\section*{Ionisation rate and leakage current from a Penning pump}

A Penning cell whose electrons are limited by their own space charge holds a number of electrons set by its voltage and column length. The slope of its current against pressure therefore yields the mean ionisation rate coefficient without any knowledge of the cell radius. This page infers that coefficient for carbon monoxide, together with a constant leakage current, from five readings on the ion pump of an electron microscope.

\subsection*{The data}

The values below are made for this exercise and rounded as data are. The pump has 30 identical cells in parallel. The anodes stand at $V=$ 5000 V above the cathodes, the electron column in each cell has the length $L=$ 20 mm, and the gas is at $T=$ 295 K. The standard uncertainties of these three quantities are 50 V, 1 mm and 2 K. Carbon monoxide is admitted at five steady pressures; $p$ is the gauge reading and $I$ the total pump current.

\begin{center}
\begin{tabular}{cc}
$p$ (nPa) & $I$ (nA) \\ \hline
200 & 1570 \\
400 & 2860 \\
600 & 4190 \\
800 & 5510 \\
1000 & 6800
\end{tabular}
\end{center}

The current meter has a random error of standard deviation 15 nA, and its readings are rounded to steps of $q=$ 10 nA. The gauge has two errors common to all five points: a scale error $g$ and a zero error $z$, defined by
\begin{equation}
P=(1+g)\,p+z ,
\label{gauge}
\end{equation}
where $P$ is the true pressure. Both have mean zero, with standard uncertainties $u_g=$ 5\,\% and $u_z=$ 5 nPa. All errors named here are taken as independent of one another.

Two parameters are sought: the rate coefficient $K=\langle\sigma v\rangle$, averaged over all electrons in the column, and the current $I_0$ that does not change with the pressure of carbon monoxide.

\subsection*{How many electrons a cell holds}

The elementary charge $e$ is positive, and the cathodes define zero potential. The model has four premises:
\begin{itemize}
\item The electron density $n$ is uniform from the axis to the anode radius $a$.
\item The potential varies with the radius $r$ alone over the length $L$.
\item The charge of the ions is left out of the space charge.
\item The electrons depress the potential on the axis fully, to that of the cathodes.
\end{itemize}

Gauss's law for a cylinder of radius $r$ gives the radial field $E_r=-enr/(2\varepsilon_0)$. Integration from the axis to the anode gives the potential difference
\begin{equation}
V=-\int_0^a E_r\,dr=\frac{e n a^2}{4\varepsilon_0},
\qquad\mbox{so}\qquad
n=\frac{4\varepsilon_0 V}{e a^2}.
\label{density}
\end{equation}
The number of electrons in the column is the density times the volume:
\begin{equation}
N=\pi a^2 L\,n=\frac{4\pi\varepsilon_0 V L}{e}.
\label{number}
\end{equation}
The radius has cancelled. A wider cell has a lower density, in inverse proportion to its cross-section. Each cell of this pump holds 6.94 × 10¹⁰ electrons.

\subsection*{From electrons to current}

The gas is ideal and uniform, with number density $P/(k_{\mathrm B}T)$. Each electron then ionises at the mean rate $KP/(k_{\mathrm B}T)$. Let each event produce one singly charged ion that reaches a cathode, and let no secondary electrons leave the cathodes. Each event then sends one charge $e$ through the meter, and one cell carries the ion current
\begin{equation}
I_{\mathrm{cell}}=eN\,\frac{KP}{k_{\mathrm B}T}
=\frac{4\pi\varepsilon_0 V L K}{k_{\mathrm B}T}\,P .
\label{cell}
\end{equation}
At fixed $K$ the ratio of current to pressure is independent of the cell radius. For $M$ cells and a constant leakage current the meter shows
\begin{equation}
I=sP+I_0,\qquad
s=\frac{4\pi\varepsilon_0 M V L K}{k_{\mathrm B}T}.
\label{model}
\end{equation}

Equation~(\ref{model}) shows what the data can determine. The slope contains $L$ and $K$ as a product, so $L$ has to be known independently before $K$ can be found. One reading cannot separate $s$ from $I_0$; readings at two or more pressures can.

\subsection*{Fitting the line}

Inserting Eq.~(\ref{gauge}) into Eq.~(\ref{model}) gives a straight line in the gauge reading:
\begin{equation}
I=A+Bp,\qquad B=s(1+g),\qquad A=I_0+sz .
\label{line}
\end{equation}
The current errors have the same variance at every point, so the sum of $(I_i-A-Bp_i)^2$ is minimised without weights. Setting its derivatives with respect to $A$ and $B$ to zero gives
\begin{equation}
B=\frac{\sum_i(p_i-\bar p)(I_i-\bar I)}{S},\qquad
A=\bar I-B\bar p,\qquad
S=\sum_i(p_i-\bar p)^2 ,
\label{fit}
\end{equation}
where bars denote means over the five points. The data give $B=$ 6.555 A/Pa and $A=$ 253 nA.

The best estimates of $g$ and $z$ are zero, so $s=B$ and $I_0=A$. Solving Eq.~(\ref{model}) for the rate coefficient gives
\begin{equation}
K=\frac{k_{\mathrm B}T\,B}{4\pi\varepsilon_0 M V L}.
\label{K}
\end{equation}
The result is $K=$ 8.00 × 10⁻¹⁴ m$^3$\,s$^{-1}$. At a pressure of 1000 nPa each electron thus ionises 19.6 molecules per second on average.

The constant term matters. Had the first reading alone been used, with $I_0$ set to zero, the ratio $I_1/p_1$ would have replaced $B$ and raised $K$ by 19.8 \%.

The pump current $I$ is plotted against the gauge reading $p$ for the five readings at $V=$ 5000 V and $T=$ 295 K, together with the fitted line and the line through the origin and the first reading. The fitted line follows the readings and meets the current axis at $A=$ 253 nA. The line through the origin is steeper and passes above the other four readings.

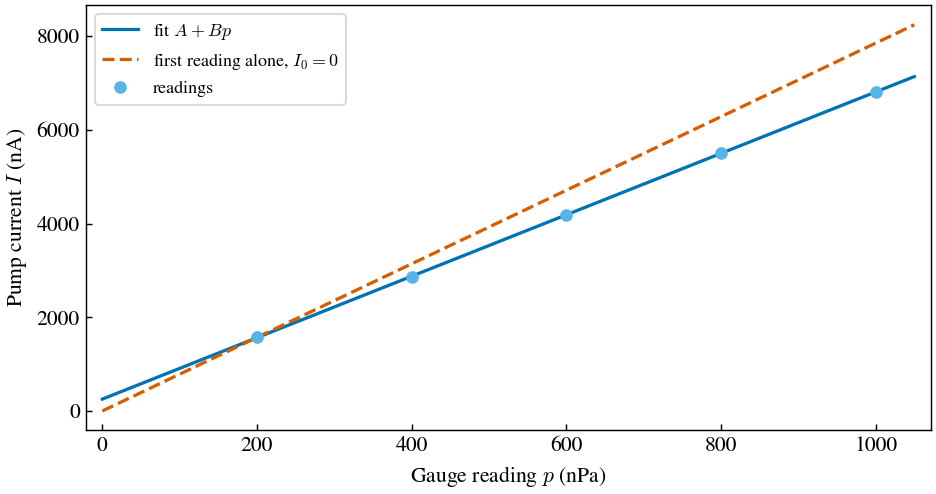

\subsection*{How the current errors reach the fit}

A rounding error spread uniformly over an interval of width $q$ has the variance $q^2/12$. Together with the random error of the meter, $\sigma_r$, each current has the variance
\begin{equation}
\sigma^2=\sigma_r^2+\frac{q^2}{12},
\label{sigma}
\end{equation}
so $\sigma=$ 15.3 nA. Let $\epsilon_i$ be the error of the current $I_i$. Equation~(\ref{fit}) is linear in the currents, and therefore
\begin{equation}
\delta B=\frac{1}{S}\sum_i(p_i-\bar p)\,\epsilon_i,\qquad
\delta A=\bar\epsilon-\bar p\,\delta B .
\label{deltas}
\end{equation}
The covariance of $\bar\epsilon$ and $\delta B$ is proportional to $\sum_i(p_i-\bar p)$, which is zero. Hence
\begin{equation}
u_B^2=\frac{\sigma^2}{S},\qquad
u_A^2=\sigma^2\left(\frac15+\frac{\bar p^{\,2}}{S}\right),\qquad
\mathrm{cov}(A,B)=-\frac{\sigma^2\bar p}{S}.
\label{cov}
\end{equation}
The covariance is negative: a line turned steeper about the centre of the data meets the current axis lower down. The correlation coefficient of $A$ and $B$ is −0.905.

The scatter provides a check on $\sigma$. The sum of squared residuals divided by $\sigma^2$ is 2.19. Its expected value is 3, the number of readings less the two fitted parameters. For Gaussian errors its standard deviation is $\sqrt6$, and the value found lies within that distance of 3.

\subsection*{How all errors reach the parameters}

With the gauge errors restored, Eq.~(\ref{line}) gives $s=B/(1+g)$ and $I_0=A-sz$. To first order in all errors,
\begin{equation}
\frac{\delta K}{K}=\frac{\delta B}{B}-g+\frac{\delta T}{T}
-\frac{\delta V}{V}-\frac{\delta L}{L},\qquad
\delta I_0=\delta A-Bz .
\label{first}
\end{equation}
Squaring and averaging over independent errors gives
\begin{equation}
\left(\frac{u_K}{K}\right)^2=\left(\frac{u_B}{B}\right)^2+u_g^2
+\left(\frac{u_T}{T}\right)^2+\left(\frac{u_V}{V}\right)^2
+\left(\frac{u_L}{L}\right)^2,\qquad
u_{I_0}^2=u_A^2+B^2u_z^2 .
\label{budget}
\end{equation}

The terms for $K$ are as follows.
\begin{center}
\begin{tabular}{lc}
Source & Relative uncertainty (\%) \\ \hline
Current readings, through $B$ & 0.37 \\
Gauge scale & 5 \\
Temperature & 0.68 \\
Voltage & 1.0 \\
Column length & 5.0 \\ \hline
Root of the sum of squares & 7.18
\end{tabular}
\end{center}

The gauge scale and the column length account for 96.9 \% of the variance of $K$. Even with $u_B=0$ the relative uncertainty of $K$ would be 7.17 \%.

The leakage current is $I_0=$ 253 nA with a standard uncertainty of 36 nA. The current readings contribute 16 nA to it and the gauge zero 33 nA. The gauge zero contributes because a shift of the pressure axis moves the intercept by $Bz$, which the fit cannot tell from a leakage current. It is the larger source here because $Bu_z>u_A$.

The errors of $K$ and $I_0$ share the current readings and nothing else, so their covariance is $(K/B)\,\mathrm{cov}(A,B)$. Their correlation coefficient is −0.020. It is smaller in magnitude than that of $A$ and $B$, since the independent errors enlarge both uncertainties and leave this covariance unchanged.

\subsection*{Reading a pressure from the pump current}

The calibrated pump can now serve as a gauge. Suppose that a later reading, also made for the exercise, is $I=$ 2000 nA, with the same $V$, $T$ and $I_0$ and an independent error of variance $\sigma^2$. Equations~(\ref{model}) and~(\ref{line}) give
\begin{equation}
P=(1+g)\,p_*+z,\qquad p_*=\frac{I-A}{B}.
\label{reading}
\end{equation}
The error of $p_*$ is $(\delta I-\delta A-p_*\,\delta B)/B$. With the covariance from Eq.~(\ref{cov}) included, the variance of $P$ becomes
\begin{equation}
u_P^2=\frac{\sigma^2}{B^2}\left[1+\frac15+\frac{(p_*-\bar p)^2}{S}\right]
+p_*^2u_g^2+u_z^2 .
\label{uP}
\end{equation}
The pressure is 267 nPa with a standard uncertainty of 15 nPa, or 5.4 \%. This is a smaller relative uncertainty than that of $K$: the errors of the recorded $V$, $L$ and $T$ do not enter, because the fitted slope is used directly.

\subsection*{What an unfilled rim does to the result}

The first premise can be relaxed. Let the uniform column end at a radius $r_c<a$. Outside it the field falls as $1/r$, and the potential difference is
\begin{equation}
V=\frac{e n r_c^2}{4\varepsilon_0}\left[1+2\ln\frac{a}{r_c}\right].
\label{rim}
\end{equation}
At the same voltage the number of electrons is smaller than in Eq.~(\ref{number}) by the factor in brackets. The same measured slope then requires a larger rate coefficient,
\begin{equation}
K_c=K\left[1+2\ln\frac{a}{r_c}\right],
\label{corrected}
\end{equation}
where $K$ is the value from Eq.~(\ref{K}). The radius enters through the ratio $a/r_c$ alone, so cells of different size but equal filling still share one ratio of current to pressure at fixed rate coefficient.

The shift equals one standard uncertainty of $K$ when $2\ln(a/r_c)=u_K/K$. This happens for an empty rim whose width is 3.5 \% of the anode radius. The uncertainty in the table therefore holds under the premise of a filled cell, and a wider empty rim shifts $K$ by more than that uncertainty.